\section{Raw bit error rate of a Gray-mapped multilevel cell}

The raw bit error rate (RBER) is the expected fraction of bits that a read returns wrong before any decoding. For $M=2^m$ equally likely Gaussian threshold levels with spacing $D$, common standard deviation $s$ and midpoint references, its leading term is
\begin{equation}
\mathrm{RBER}\simeq\frac{2(M-1)}{M\log_2 M}\,Q\!\left(\frac{D}{2s}\right).
\label{eq:result}
\end{equation}
The sign $\simeq$ means that the ratio of the two sides tends to 1 as $D/s\to\infty$ at fixed $M$. This page derives the formula twice: first by counting misread levels, then by letting the width grow from zero and following each page of bits separately.

\subsection{Model and conventions}

The model cell is a charge-trap cell in a three-dimensional NAND array. It stores $m$ bits as one of $M$ levels, numbered $i=0,\dots,M-1$ from low to high threshold voltage. The mean of level $i$ is $\mu_i=\mu_0+iD$. The threshold voltage $V$ found at read time has the density $g(V-\mu_i,s^2)$, where
\begin{equation}
g(y,\tau)=\frac{1}{\sqrt{2\pi\tau}}\,e^{-y^2/(2\tau)}
\label{eq:gauss}
\end{equation}
and $\tau$ is the variance. The erased level, $i=0$, has the same width as the others in this model.

The read references lie halfway between neighbouring means,
\begin{equation}
r_k=\mu_0+\left(k-\tfrac12\right)D,\qquad k=1,\dots,M-1,
\end{equation}
so $r_k$ separates level $k-1$ from level $k$. A voltage below $r_1$ is read as level 0, and one above $r_{M-1}$ as level $M-1$.

Each level carries a different label of $m$ bits. The mapping is a Gray mapping: the labels of neighbouring levels differ in one bit. The bits at one fixed position of the label form a page. For three bits, this page uses the labels
\begin{equation}
111,\;011,\;001,\;000,\;010,\;110,\;100,\;101
\label{eq:labels}
\end{equation}
for levels 0 to 7, written in the order lower, middle, upper page. Comparing neighbours shows which references each page needs: $r_1,r_5$ for the lower page, $r_2,r_4,r_6$ for the middle page and $r_3,r_7$ for the upper page.

The Gaussian tail function is
\begin{equation}
Q(x)=\int_x^\infty\varphi(u)\,du,\qquad \varphi(u)=\frac{e^{-u^2/2}}{\sqrt{2\pi}} .
\end{equation}
Throughout, $x=D/(2s)$ is the distance from a level to its nearest reference in units of the width. Both routes need to compare $Q(3x)$ with $Q(x)$. Shifting the integration variable by $2x$ gives
\begin{equation}
Q(3x)=\int_x^\infty\varphi(u)\,e^{-2xu-2x^2}\,du\le e^{-4x^2}Q(x),
\label{eq:tail}
\end{equation}
because $u\ge x$ in the integral. Hence $Q(3x)/Q(x)\to0$ as $x\to\infty$.

\subsection{Route 1: count the misread levels}

Let $P(j|i)$ be the probability that a cell programmed to level $i$ is read as level $j$, and let $h(i,j)$ be the number of bits in which their labels differ. Averaging over the levels and dividing by the number of bits per cell gives
\begin{equation}
\mathrm{RBER}=\frac{1}{Mm}\sum_{i=0}^{M-1}\sum_{j=0}^{M-1}P(j|i)\,h(i,j).
\label{eq:def}
\end{equation}

\paragraph{Step 1: probability of a misread.}
An inner level is misread if $V$ lies above the reference on its right or below the one on its left. The two events are disjoint. Each has probability
\begin{equation}
\int_{D/2}^{\infty}g(y,s^2)\,dy=Q\!\left(\frac{D}{2s}\right)=Q(x),
\end{equation}
where the substitution $u=y/s$ was used. An inner level is therefore misread with probability $2Q(x)$. Each of the two outer levels has one reference beside it and is misread with probability $Q(x)$. The average over all levels is
\begin{equation}
P_{\mathrm{mis}}=\frac{(M-2)\,2Q(x)+2Q(x)}{M}=\frac{2(M-1)}{M}\,Q(x).
\label{eq:ser}
\end{equation}
This includes misreads by more than one level, since a voltage that passes two references has also passed the first.

\paragraph{Step 2: bits lost per misread.}
Correctly read cells have $h=0$. For a misread by one level, the Gray mapping gives $h=1$. Writing $h=1+(h-1)$ for every misread splits equation \eqref{eq:def} into
\begin{equation}
\mathrm{RBER}=\frac{P_{\mathrm{mis}}}{m}+\Delta,\qquad
\Delta=\frac{1}{Mm}\sum_{|i-j|\ge2}P(j|i)\,[h(i,j)-1].
\label{eq:split}
\end{equation}
The first term charges one wrong bit to every misread. The surplus $\Delta$ holds the additional wrong bits of longer jumps. It cannot be negative, because different levels have different labels and so $h\ge1$. The first term is thus a lower bound on the RBER.

\paragraph{Step 3: bound the surplus.}
A jump of two or more levels upwards requires $V-\mu_i>3D/2$, which has probability $Q(3x)$. There are $M-2$ levels from which such a jump is possible, and equally many for jumps downwards. Since $h-1\le m-1$,
\begin{equation}
0\le\Delta\le\frac{m-1}{m}\,\frac{2(M-2)}{M}\,Q(3x).
\label{eq:bound}
\end{equation}
Dividing by the first term of equation \eqref{eq:split} and using equation \eqref{eq:tail} gives
\begin{equation}
\frac{\Delta}{P_{\mathrm{mis}}/m}\le\frac{(m-1)(M-2)}{M-1}\,e^{-D^2/s^2}.
\label{eq:relative}
\end{equation}
The right-hand side vanishes as $D/s\to\infty$. Dropping $\Delta$ and inserting $m=\log_2M$ gives equation \eqref{eq:result}.

\subsection{Route 2: let the width grow, page by page}

This route never asks which level was read. It follows one bit at a time and obtains its error probability from a differential equation in the variance. Here $\tau$ is a mathematical parameter that runs from 0 to $s^2$; it is not the time since programming.

\paragraph{Step 1: equation for one bit.}
Choose a level $i$ and a page $p$. Let $W$ be the set of voltages at which page $p$ returns the wrong bit for level $i$. Its boundaries are references of page $p$, because the returned bit changes there and nowhere else. The error probability at variance $\tau$ is
\begin{equation}
E_{i,p}(\tau)=\int_W g(V-\mu_i,\tau)\,dV .
\end{equation}
Differentiating equation \eqref{eq:gauss} shows that the Gaussian obeys the diffusion equation
\begin{equation}
\frac{\partial g}{\partial\tau}=\frac12\,\frac{\partial^2g}{\partial y^2}.
\label{eq:heat}
\end{equation}
The integral over each interval of $W$ can now be done, and it leaves values of $\tfrac12\,\partial g/\partial y$ at the ends. Contributions from infinity vanish. With $\partial g/\partial y=-(y/\tau)g$, the result is
\begin{equation}
\frac{dE_{i,p}}{d\tau}=\sum_{r\in R_p}\sigma_{i,p}(r)\,\frac{d_r}{2\tau}\,g(d_r,\tau),\qquad d_r=|r-\mu_i| ,
\label{eq:flux}
\end{equation}
where $R_p$ is the set of references of page $p$. The sign $\sigma_{i,p}(r)$ is $+1$ if a voltage moving away from $\mu_i$ passes at $r$ from the correct to the wrong bit, and $-1$ if it passes back. Each term is the probability flow through one reference.

\paragraph{Step 2: integrate from zero width.}
As $\tau\to0$, all probability gathers at $\mu_i$, where the bit is correct, so $E_{i,p}\to0$. For one reference, the substitution $u=d_r/\sqrt\tau$ gives $du=-d_r\,\tau^{-3/2}d\tau/2$ and
\begin{equation}
\int_0^{s^2}\frac{d_r}{2\tau}\,g(d_r,\tau)\,d\tau=\int_{d_r/s}^{\infty}\varphi(u)\,du=Q\!\left(\frac{d_r}{s}\right).
\label{eq:flow}
\end{equation}
Therefore
\begin{equation}
E_{i,p}(s^2)=\sum_{r\in R_p}\sigma_{i,p}(r)\,Q\!\left(\frac{d_r}{s}\right).
\label{eq:page}
\end{equation}

\paragraph{Step 3: sum over levels and pages.}
By the Gray mapping, one bit changes at each reference, so each reference belongs to one page. The sum over all levels and pages is then a sum over all pairs of a level and a reference. Their distances are $(2n-1)D/2$ with $n=1,\dots,M-1$, and there are $2(M-n)$ pairs for each $n$. Let $C_n$ be the sum of the signs of these pairs. Then
\begin{equation}
\mathrm{RBER}=\frac{1}{Mm}\sum_{n=1}^{M-1}C_n\,Q\bigl((2n-1)x\bigr),\qquad |C_n|\le2(M-n).
\label{eq:full}
\end{equation}
For $n=1$ no other reference lies between the level and the reference in question. The crossing turns a correct bit into a wrong one, every sign is $+1$, and $C_1=2(M-1)$.

\paragraph{Step 4: keep the nearest references.}
For $n\ge2$ we have $Q((2n-1)x)\le Q(3x)$, because $Q$ decreases. By equation \eqref{eq:tail}, each of these terms vanishes relative to $Q(x)$ as $x\to\infty$, and their number is finite. The term $n=1$ remains:
\begin{equation}
\mathrm{RBER}\simeq\frac{C_1}{Mm}\,Q(x)=\frac{2(M-1)}{M\log_2M}\,Q\!\left(\frac{D}{2s}\right),
\end{equation}
which is equation \eqref{eq:result} again.

\paragraph{What the page view adds.}
A page with $n_p$ references has $2n_p$ nearest pairs. Its own error rate, averaged over the levels, is therefore $(2n_p/M)Q(x)$ to leading order. With the labels \eqref{eq:labels}, this is $\tfrac12Q(x)$ for the lower and upper pages and $\tfrac34Q(x)$ for the middle page. Their mean is $\tfrac{7}{12}Q(x)$, in agreement with equation \eqref{eq:result} for $M=8$.

The signs for larger $n$ follow from the order of the references: lower, middle, upper, middle, lower, middle, upper. For example, a voltage moving up from level 1 crosses a middle, an upper and a middle reference. The third crossing restores the middle bit and counts $-1$. Going through all pairs in this way gives the following sums.

\begin{center}
\begin{tabular}{cccc}
$n$ & pairs with $+1$ & pairs with $-1$ & $C_n$\\ \hline
1 & 14 & 0 & 14\\
2 & 12 & 0 & 12\\
3 & 6 & 4 & 2\\
4 & 4 & 4 & 0\\
5 & 2 & 4 & $-2$\\
6 & 2 & 2 & 0\\
7 & 0 & 2 & $-2$
\end{tabular}
\end{center}

The RBER of the three-bit model, with no term dropped, is
\begin{equation}
\mathrm{RBER}=\frac{14Q(x)+12Q(3x)+2Q(5x)-2Q(9x)-2Q(13x)}{24}.
\label{eq:tlc}
\end{equation}

\subsection{What each route assumes}

\paragraph{Shared premises.}
Both routes take equally likely levels, equal spacing, a common Gaussian width, midpoint references and a Gray mapping. Neither needs the errors of different cells to be independent, because the RBER is an expected value and expected values add without independence.

\paragraph{Route 1.}
\begin{itemize}
\item The retained term charges one wrong bit to every misread. The premise behind equation \eqref{eq:result} is that the additional bits $\Delta$ may be dropped.
\item The Gray mapping enters through $h=1$ for neighbouring levels.
\item The misread count uses the noise distribution through its tail beyond $D/2$. For any other continuous noise that is symmetric and common to all levels, $Q(x)$ in equation \eqref{eq:ser} is replaced by that tail probability. The bound \eqref{eq:relative} does use the Gaussian form.
\item Equal level probabilities enter in the average. If level $i$ has probability $p_i$ instead, and the references stay at the midpoints, the same count gives $P_{\mathrm{mis}}=(2-p_0-p_{M-1})\,Q(x)$.
\end{itemize}

\paragraph{Route 2.}
\begin{itemize}
\item The retained term contains the crossings of the nearest references. The premise is that the terms with $n\ge2$ may be dropped.
\item The Gray mapping enters through the assignment of each reference to one page.
\item The Gaussian form is needed from the start, since equation \eqref{eq:heat} carries the whole derivation.
\item The labels need not be specified for the leading term. They are needed for the individual page rates and for the full sum \eqref{eq:tlc}.
\end{itemize}

The two routes drop terms that look different but have the same sum. Both start from the same RBER and retain the same term, so
\begin{equation}
\Delta=\frac{1}{Mm}\sum_{n=2}^{M-1}C_n\,Q\bigl((2n-1)x\bigr).
\end{equation}

\subsection{Numbers for a three-bit model cell}

Take an assumed spacing $D$ of 0.8 V and an assumed width $s$ of 0.13 V. Then $x$ is 3.08 and $Q(x)$ is 0.105\%. Equation \eqref{eq:result} gives an RBER of 0.0610\%. By equation \eqref{eq:relative}, the dropped part is less than one millionth of this value.

For an assumed codeword of 8000 bits stored within one page, the expected number of wrong bits is the length times the page rate. It is 4.18 for the lower or upper page and 6.27 for the middle page.

To see the dropped terms at work, raise the width to an assumed 0.8 V, equal to the spacing. The leading term then gives 18.0\%, whereas equation \eqref{eq:tlc} gives 21.4\%. The leading term is the smaller one, as Route 1 requires.

The leading term \eqref{eq:result} is compared with the full sum \eqref{eq:tlc} in the figure, which plots both against the width $s$ for the three-bit cell at a fixed spacing of 0.8 V. The two curves coincide at small widths and separate as the width approaches the spacing, with the full sum above.

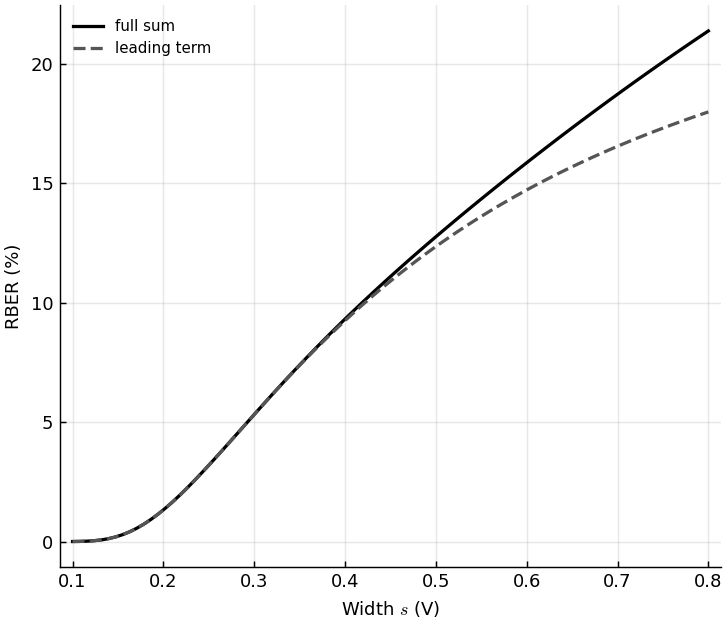

\paragraph{Sensitivity to width.}
Since $x$ is inversely proportional to $s$ at fixed $D$, differentiating equation \eqref{eq:result} gives
\begin{equation}
\frac{d\ln\mathrm{RBER}}{d\ln s}=\frac{x\,\varphi(x)}{Q(x)}>x^2 .
\end{equation}
The inequality follows from $Q(x)<\int_x^\infty(u/x)\varphi(u)\,du=\varphi(x)/x$. At the first width above, the logarithmic slope is 10.3: to first order, a small relative increase of the width raises the RBER by this factor times as much.

\paragraph{Width budget.}
Equation \eqref{eq:result} can also be solved for the width. For a required RBER of 0.1\% at the same spacing, the root is $x$ = 2.93, and the largest permitted width $D/(2x)$ is 137 mV.